# Echo efficiency of an atomic frequency comb

### 1. What is assumed

An atomic frequency comb is an absorption profile that repeats with period $\Delta$ in ordinary frequency, measured in hertz. Its echo efficiency is the energy of the first re-emitted pulse divided by the energy of the input pulse. The premises are these.

- Ions at fixed positions fill a slab $0\le z\le L$ uniformly. The host is lossless, has a constant refractive index $n$ and does not reflect at its faces. The light is a plane wave.
- Each ion has a ground level $g$, an excited level $e$ and a storage level $s$ lying $\hbar\omega_s$ above $g$. The signal, of carrier frequency $\omega$ and wave number $k=n\omega/c$, couples $g$ to $e$ through a real dipole matrix element $\mu$.
- The $g$–$e$ frequency of an ion differs from $\omega/2\pi$ by a fixed detuning $\nu$. The number of ions in $g$ per unit volume and per hertz is $\rho(\nu)\ge0$. Ions removed from $g$ to shape the comb take no further part.
- The signal is treated to first order, so the amplitude of $g$ stays equal to 1. The rotating-wave and slowly varying envelope approximations are made, with $kL\gg1$. The transit time $nL/c$ is set to zero in the envelopes, while the carrier phases $e^{\pm ikz}$ are kept.
- The comb is taken in the limit where it is much wider than the pulse spectrum. The input envelope $f(t)$ vanishes outside $0<t<T_p$, with $T_p<1/\Delta$.
- Decay and dephasing are absent until comment 10.

### 2. Where the two equations of motion come from

Write the field as $E=\tfrac12\mathcal E\,e^{i(kz-\omega t)}+\text{c.c.}$ and define the Rabi frequency $\Omega=\mu\mathcal E/\hbar$. In the frame rotating at $\omega$, an ion at $z$ has the Hamiltonian

$$H/\hbar=2\pi\nu\,|e\rangle\langle e|-\tfrac12\left(\Omega e^{ikz}|e\rangle\langle g|+\text{h.c.}\right).$$

With the excited amplitude written as $c_e=b\,e^{ikz}$, and with $c_g=1$, the Schrödinger equation and its solution for an initially unexcited ion are

$$\partial_t b=-2\pi i\nu\,b+\frac i2\,\Omega,\qquad b(t)=\frac i2\int_{-\infty}^{t}e^{-2\pi i\nu(t-t')}\,\Omega(t')\,dt'. \tag{1}$$

The ions carry a polarization $P=\tfrac12\mathcal P\,e^{i(kz-\omega t)}+\text{c.c.}$ with $\mathcal P=2\mu\int\rho\,b\,d\nu$. Insert $E$ and $P$ in the wave equation $\partial_z^2E-(n^2/c^2)\,\partial_t^2E=\partial_t^2P/(\varepsilon_0c^2)$. The envelope premises reduce it to $2ik\,\partial_z\mathcal E=-\omega^2\mathcal P/(\varepsilon_0c^2)$. In terms of the fractional depth $x=z/L$ this reads

$$\partial_x\Omega=2i\int a(\nu)\,b\,d\nu,\qquad a(\nu)=\frac{\omega\mu^2L}{2n\varepsilon_0c\hbar}\,\rho(\nu). \tag{2}$$

Comment 6 shows that the dimensionless function $a(\nu)$ is the optical depth for intensity.

### 3. Why the delay is $1/\Delta$, with no factor $2\pi$

Substituting (1) in (2) eliminates the ions:

$$\partial_x\Omega(x,t)=-\int_0^\infty K(\tau)\,\Omega(x,t-\tau)\,d\tau,\qquad K(\tau)=\int a(\nu)\,e^{-2\pi i\nu\tau}\,d\nu. \tag{3}$$

The memory kernel $K$ is the Fourier transform of the absorption profile. A periodic profile has the Fourier series

$$a(\nu)=\sum_{m=-\infty}^{\infty}a_m\,e^{2\pi im\nu/\Delta},\qquad a_m=\frac1\Delta\int_{-\Delta/2}^{\Delta/2}a(\nu)\,e^{-2\pi im\nu/\Delta}\,d\nu,$$

with $a_{-m}=a_m^*$ because $a$ is real. Each exponential transforms into a delta function, so

$$K(\tau)=\sum_m a_m\,\delta(\tau-mT),\qquad T=\frac1\Delta.$$

After the time $T$, two ions whose detunings differ by $\Delta$ have gained a relative phase $2\pi\Delta T=2\pi$ and radiate in step again. Two numbers are now defined:

$$D=a_0,\qquad h=\left|\frac{a_1}{a_0}\right|^2 .$$

Here $D$ is the depth averaged over one period, and $h$ is the dephasing factor of the comb.

### 4. Why the mean absorption carries a half and the echo terms do not

The delta function with $m=0$ sits on the end point of the integral in (3), so its weight has to come from the limit of a wide comb. Multiply $a(\nu)$ by the envelope $e^{-\pi\nu^2/B^2}$. Each delta function then becomes a peak $B\,e^{-\pi B^2(\tau-mT)^2}$ of unit area.

As $B\to\infty$, the peaks with $m\ge1$ fall wholly inside $\tau>0$ and those with $m\le-1$ fall wholly outside. The peak with $m=0$ is even in $\tau$, so half of its area counts. Equation (3) becomes

$$\partial_x\Omega(x,t)=-\frac D2\,\Omega(x,t)-\sum_{m\ge1}a_m\,\Omega(x,t-mT). \tag{4}$$

The field at any instant is attenuated by the mean absorption and is fed by the field that passed the same point one or more periods earlier.

### 5. The forward echo and its ceiling

Equation (4) is solved by a train of copies of the input,

$$\Omega(x,t)=\sum_{m\ge0}u_m(x)\,f(t-mT),\qquad u_0(0)=1,\quad u_m(0)=0\ \ (m\ge1).$$

The copies do not overlap, since $T_p<T$, so their coefficients can be compared one by one. The first two obey

$$u_0'=-\frac D2u_0,\qquad u_1'=-\frac D2u_1-a_1u_0 .$$

The first equation gives $u_0=e^{-Dx/2}$. The second, with the integrating factor $e^{Dx/2}$, gives

$$u_1(1)=-a_1\int_0^1 e^{-D(1-x)/2}\,e^{-Dx/2}\,dx=-a_1e^{-D/2}.$$

In this integral the input is attenuated on its way to $x$, and the echo is attenuated from $x$ to the exit. The two paths add up to the full length wherever the emitting slice lies. The echo has the shape of the input, so its energy fraction is $|u_1(1)|^2$:

$$\boxed{\eta_f=D^2e^{-D}\,h} \tag{5}$$

Because $a(\nu)\ge0$, the triangle inequality applied to the integral for $a_1$ gives $|a_1|\le a_0$, that is, $h\le1$. The derivative of $D^2e^{-D}$ is $D(2-D)e^{-D}$, so the maximum lies at $D=2$. Hence $\eta_f\le4/e^2$, or 54 percent, for any tooth shape under the premises of comment 1.

### 6. Why the pulse sees the mean depth, and where the rest goes

For a monochromatic field $\Omega\propto e^{-2\pi i\nu t}$, a delay by $mT$ multiplies the field by $e^{im\theta}$, where $\theta=2\pi\nu/\Delta$. Equation (4) then gives the amplitude transmission

$$G(\theta)=\exp\Big(-\frac{a_0}2-\sum_{m\ge1}a_me^{im\theta}\Big)=\sum_{m\ge0}u_m(1)\,e^{im\theta}.$$

Adding the exponent to its complex conjugate restores the full Fourier series of $-a$. Thus $|G|^2=e^{-a(\nu)}$, which identifies $a$ as the optical depth. The imaginary part of the exponent is the dispersion of the comb, so (5) already includes it.

Parseval's theorem gives the energy fraction in all transmitted pulses together:

$$\sum_{m\ge0}|u_m(1)|^2=\frac1\Delta\int_{-\Delta/2}^{\Delta/2}e^{-a(\nu)}\,d\nu. \tag{6}$$

The promptly transmitted pulse carries $e^{-D}$, the exponential of the mean. The right side of (6) is the mean of the exponential, and the difference between the two is the energy of the echoes. Since nothing decays, the energy missing from (6) remains in the ions.

### 7. What the control pulses do to the phases

Choose a time $t_1$ with $T_p<t_1<T$. The input has then passed and the echo has not begun, so the field vanishes throughout the slab. By (1) the ions hold the amplitude

$$b(x,\nu,t_1)=\frac i2\,e^{-Dx/2}\int f(t')\,e^{-2\pi i\nu(t_1-t')}\,dt'. \tag{7}$$

Two control pulses of carrier frequency $\omega-\omega_s$ drive the $e$–$s$ transition, one at $t_1$ and one at $t_1+T_s$. Each is assumed to have area $\pi$ throughout the slab and to be so short that the detuning $\nu$ has no effect while it acts.

For a pulse with signed wave number $k_j$, define $M=e^{ik_jz}|e\rangle\langle s|+\text{h.c.}$ On these two levels $M^2=1$, so the pulse applies $e^{i\pi M/2}=iM$. The first pulse therefore creates the spin wave $c_s=ic_e\,e^{-ik_1z}$ and empties $e$. In the frame where $s$ rotates at $\omega_s$ this amplitude is constant, so the phase $2\pi\nu t$ stops accumulating and nothing radiates. The second pulse returns

$$c_e=-b(x,\nu,t_1)\,e^{i(k-k_1+k_2)z}.$$

Let $k_c=n(\omega-\omega_s)/c$. If both controls travel forward, $k_1=k_2=k_c$, and the state (7) is restored up to a common sign. The echo is delayed by $T+T_s$ in all and keeps the efficiency (5).

If the second control travels backward, $k_2=-k_c$, and the wave number of $c_e$ is $k-2k_c=-k+2(k-k_c)$. The ions then drive the backward wave $e^{-ikz}$ with a residual phase $e^{iqx}$, where

$$q=2(k-k_c)L=\frac{2n\omega_sL}{c}.$$

### 8. Why backward emission escapes the ceiling

Write $c_e=b_-e^{-ikz}$ and let $\Omega_-$ be the envelope of the backward wave. Reversing the direction turns (2) into $-\partial_x\Omega_-=2i\int a\,b_-\,d\nu$, while the differential equation in (1) keeps its form.

The amplitude $b_-$ is the sum of a part driven by $\Omega_-$ and a freely evolving part. The driven part gives the right side of (4) with $\Omega_-$ in place of $\Omega$. Its delayed terms vanish during the first echo, since there was no backward field one period earlier.

The free part is (7) multiplied by $-e^{iqx}$, with $t_1$ replaced by $t-T_s$. Its contribution to $2i\int a\,b_-\,d\nu$ is

$$e^{(iq-D/2)x}\int f(t')\,K(t-T_s-t')\,dt'=e^{(iq-D/2)x}\sum_m a_m\,f(t-T_s-mT).$$

After the second control, $t-T_s>T_p$, so the terms with $m\le0$ vanish and the first emission is the term $m=1$. Setting $\Omega_-=v(x)\,f(t-T_s-T)$ gives

$$-v'=-\frac D2\,v+a_1e^{(iq-D/2)x},\qquad v(1)=0,$$

where the boundary condition states that no signal enters from the far side. Integration with the factor $e^{-Dx/2}$ yields

$$v(0)=a_1\int_0^1e^{-Dx/2}\,e^{(iq-D/2)x}\,dx=a_1\,\frac{1-e^{-D+iq}}{D-iq}.$$

The squared modulus is the backward efficiency,

$$\eta_b(q)=h\,D^2\,\frac{1-2e^{-D}\cos q+e^{-2D}}{D^2+q^2}. \tag{8}$$

The integral for $v(0)$ has its largest modulus when all slices are in phase, at $q=0$. In this phase-matched case

$$\boxed{\eta_b=\left(1-e^{-D}\right)^2h} \tag{9}$$

Input and echo now each cross the distance between the entrance and the emitting slice. Slices near the entrance contribute with little attenuation however large $D$ is, and $\eta_b$ tends to $h$ as $D\to\infty$. Since $1-e^{-D}=2e^{-D/2}\sinh(D/2)\ge De^{-D/2}$, the efficiency (9) is at least as large as (5) for the same comb.

### 9. What the tooth shape contributes

Build the comb from identical teeth, $a(\nu)=\sum_jp(\nu-j\Delta)$. Let $d$ be the peak depth of one isolated tooth, $\gamma$ its full width at half maximum in hertz, and $F=\Delta/\gamma$ the finesse. Shifting the $j$th term of the integral for $a_m$ by $j\Delta$ joins the periods into the whole axis:

$$a_m=\frac1\Delta\int_{-\infty}^{\infty}p(\nu)\,e^{-2\pi im\nu/\Delta}\,d\nu .$$

This holds whether or not neighbouring teeth overlap.

**Gaussian teeth.** For $p=d\,e^{-4\ln2\,\nu^2/\gamma^2}$, the Gaussian integral gives

$$a_m=\frac dF\sqrt{\frac{\pi}{4\ln2}}\;\exp\left(-\frac{\pi^2m^2}{4\ln2\,F^2}\right).$$

Taking $m=0$ for the mean, and squaring the ratio $a_1/a_0$,

$$D=\frac dF\sqrt{\frac{\pi}{4\ln2}},\qquad h=\exp\left(-\frac{\pi^2}{2\ln2\,F^2}\right). \tag{10}$$

**Square teeth.** For $p=d$ on $|\nu|<\gamma/2$ and zero elsewhere, with $F>1$, the integral gives $a_0=d/F$ and $a_1=(d/\pi)\sin(\pi/F)$. With the convention $\operatorname{sinc}y=(\sin y)/y$,

$$D=\frac dF,\qquad h=\operatorname{sinc}^2\frac\pi F. \tag{11}$$

**The best shape at a given peak depth.** Consider any profile with $0\le a\le d$ and mean $D$. Shift the frequency origin so that $a_1$ is real and non-negative, which leaves $|a_1|$ unchanged. Compare it with the square comb $a_{\rm sq}$ of the same mean, equal to $d$ for $|\theta|<\beta=\pi D/d$ and zero in the rest of $|\theta|\le\pi$. At every point

$$(a_{\rm sq}-a)(\cos\theta-\cos\beta)\ge0,$$

because both factors are non-negative inside the tooth and both are non-positive outside it. Average over a period. The term in $\cos\beta$ drops out because the means agree, leaving $a_{1,\rm sq}\ge a_1$. Square teeth therefore maximize $h$, and with it both efficiencies, at given $d$ and $D$.

**The best finesse.** With $\beta=\pi/F$, equations (5) and (11) give $\eta_f=(d/\pi)^2\sin^2\beta\;e^{-d\beta/\pi}$. Its logarithmic derivative, $2\cot\beta-d/\pi$, decreases through zero once on $0<\beta<\pi$. The forward optimum is thus

$$F_{\rm opt}=\frac{\pi}{\arctan(2\pi/d)}. \tag{12}$$

For phase-matched backward emission, the choice $F=\sqrt d$ makes both $D$ and $F$ grow without bound as $d\to\infty$, so that $\eta_b\to1$.

### 10. How dephasing enters

An optical coherence time $T_2$ adds $-b/T_2$ to the differential equation in (1) and multiplies the kernel by $e^{-\tau/T_2}$. The term at $\tau=0$ is unchanged, while $a_1$ acquires the factor $e^{-T/T_2}$. With spin storage the excitation still spends the total time $T$ on the optical transition, so the same factor applies.

Let the $g$–$s$ frequencies also have static offsets $\nu_s$, independent of $\nu$ and of position, with a Gaussian distribution of full width at half maximum $\Gamma_s$ in hertz. Each ion gains the phase $e^{-2\pi i\nu_sT_s}$ during storage. The Gaussian integral used for (10) gives the average $\exp[-\pi^2\Gamma_s^2T_s^2/(4\ln2)]$.

Both factors multiply the source of the first echo and leave its attenuation by $D$ unchanged. The echo is linear in its source, so the efficiency with spin-wave storage is

$$\eta_{\rm sw}=\eta\;\eta_2\,\eta_s,\qquad \eta_2=e^{-2T/T_2},\qquad \eta_s=\exp\left(-\frac{\pi^2\Gamma_s^2T_s^2}{2\ln2}\right), \tag{13}$$

where $\eta$ is (5) for forward readout and (8) for backward readout.

### 11. A numerical illustration

Take a model rare-earth-doped crystal for the setting of spin-wave storage in Eu:Y₂SiO₅ at 580 nm. All the following parameters are assumed, so the results belong to the model.

| Assumed parameter | Value |
|---|---|
| Length $L$ | 1 cm |
| Refractive index $n$ | 1.8 |
| Peak depth $d$ | 4 |
| Comb period $\Delta$ | 100 kHz |
| Input duration $T_p$ | 2 μs |
| Optical coherence time $T_2$ | 200 μs |
| Spin splitting $\omega_s/2\pi$ | 50 MHz |
| Spin linewidth $\Gamma_s$ | 10 kHz |
| Storage time $T_s$ | 20 μs |

The comb delay is $T$ = 10 μs, which exceeds $T_p$ and leaves room for the first control pulse. The total delay is 30 μs. The transit time is 60.0 ps and $kL$ = 1.95 × 10⁵, in keeping with the premises of comment 1.

Equation (12) gives the finesse $F$ = 3.13, corresponding to a tooth width of 32.0 kHz. The loss factors in (13) are $\eta_2$ = 0.905 and $\eta_s$ = 0.752. The backward phase mismatch is $q$ = 0.0377 rad, which for square teeth lowers (8) below (9) by the fraction 1.1 × 10⁻⁴. At this finesse the two tooth shapes give:

| Quantity | Square teeth | Gaussian teeth |
|---|---|---|
| Mean depth $D$ | 1.28 | 1.36 |
| Dephasing factor $h$ | 0.706 | 0.483 |
| Forward efficiency (5), percent | 32.1 | 23.0 |
| Backward efficiency (9), percent | 36.8 | 26.7 |
| Forward with spin storage (13), percent | 21.9 | 15.6 |
| Backward with spin storage (13), percent | 25.0 | 18.2 |

For the square comb without controls or decay, the right side of (6) is $1-(1-e^{-d})/F$. The input energy then divides into 27.9 percent transmitted promptly, 32.1 percent in the first echo, 8.64 percent in later echoes and 31.4 percent left in the ions. By comment 9, no comb whose depth stays within this $d$ gives a stronger first forward echo.

The peak depth $d$ is varied in the figure, which shows the efficiencies (5) and (9) without decay or dephasing, with the finesse set at each depth by (12) or by $F=\sqrt d$. The forward echo approaches the ceiling of 54 percent from below, sooner for square teeth than for Gaussian ones. The phase-matched backward echo passes this ceiling even at the finesse (12), and with $F=\sqrt d$ it continues toward unit efficiency.

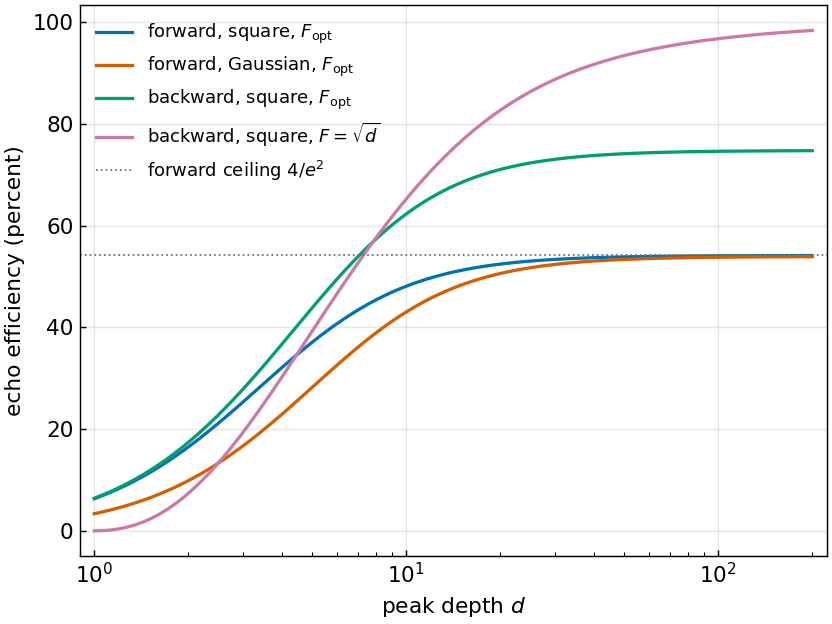

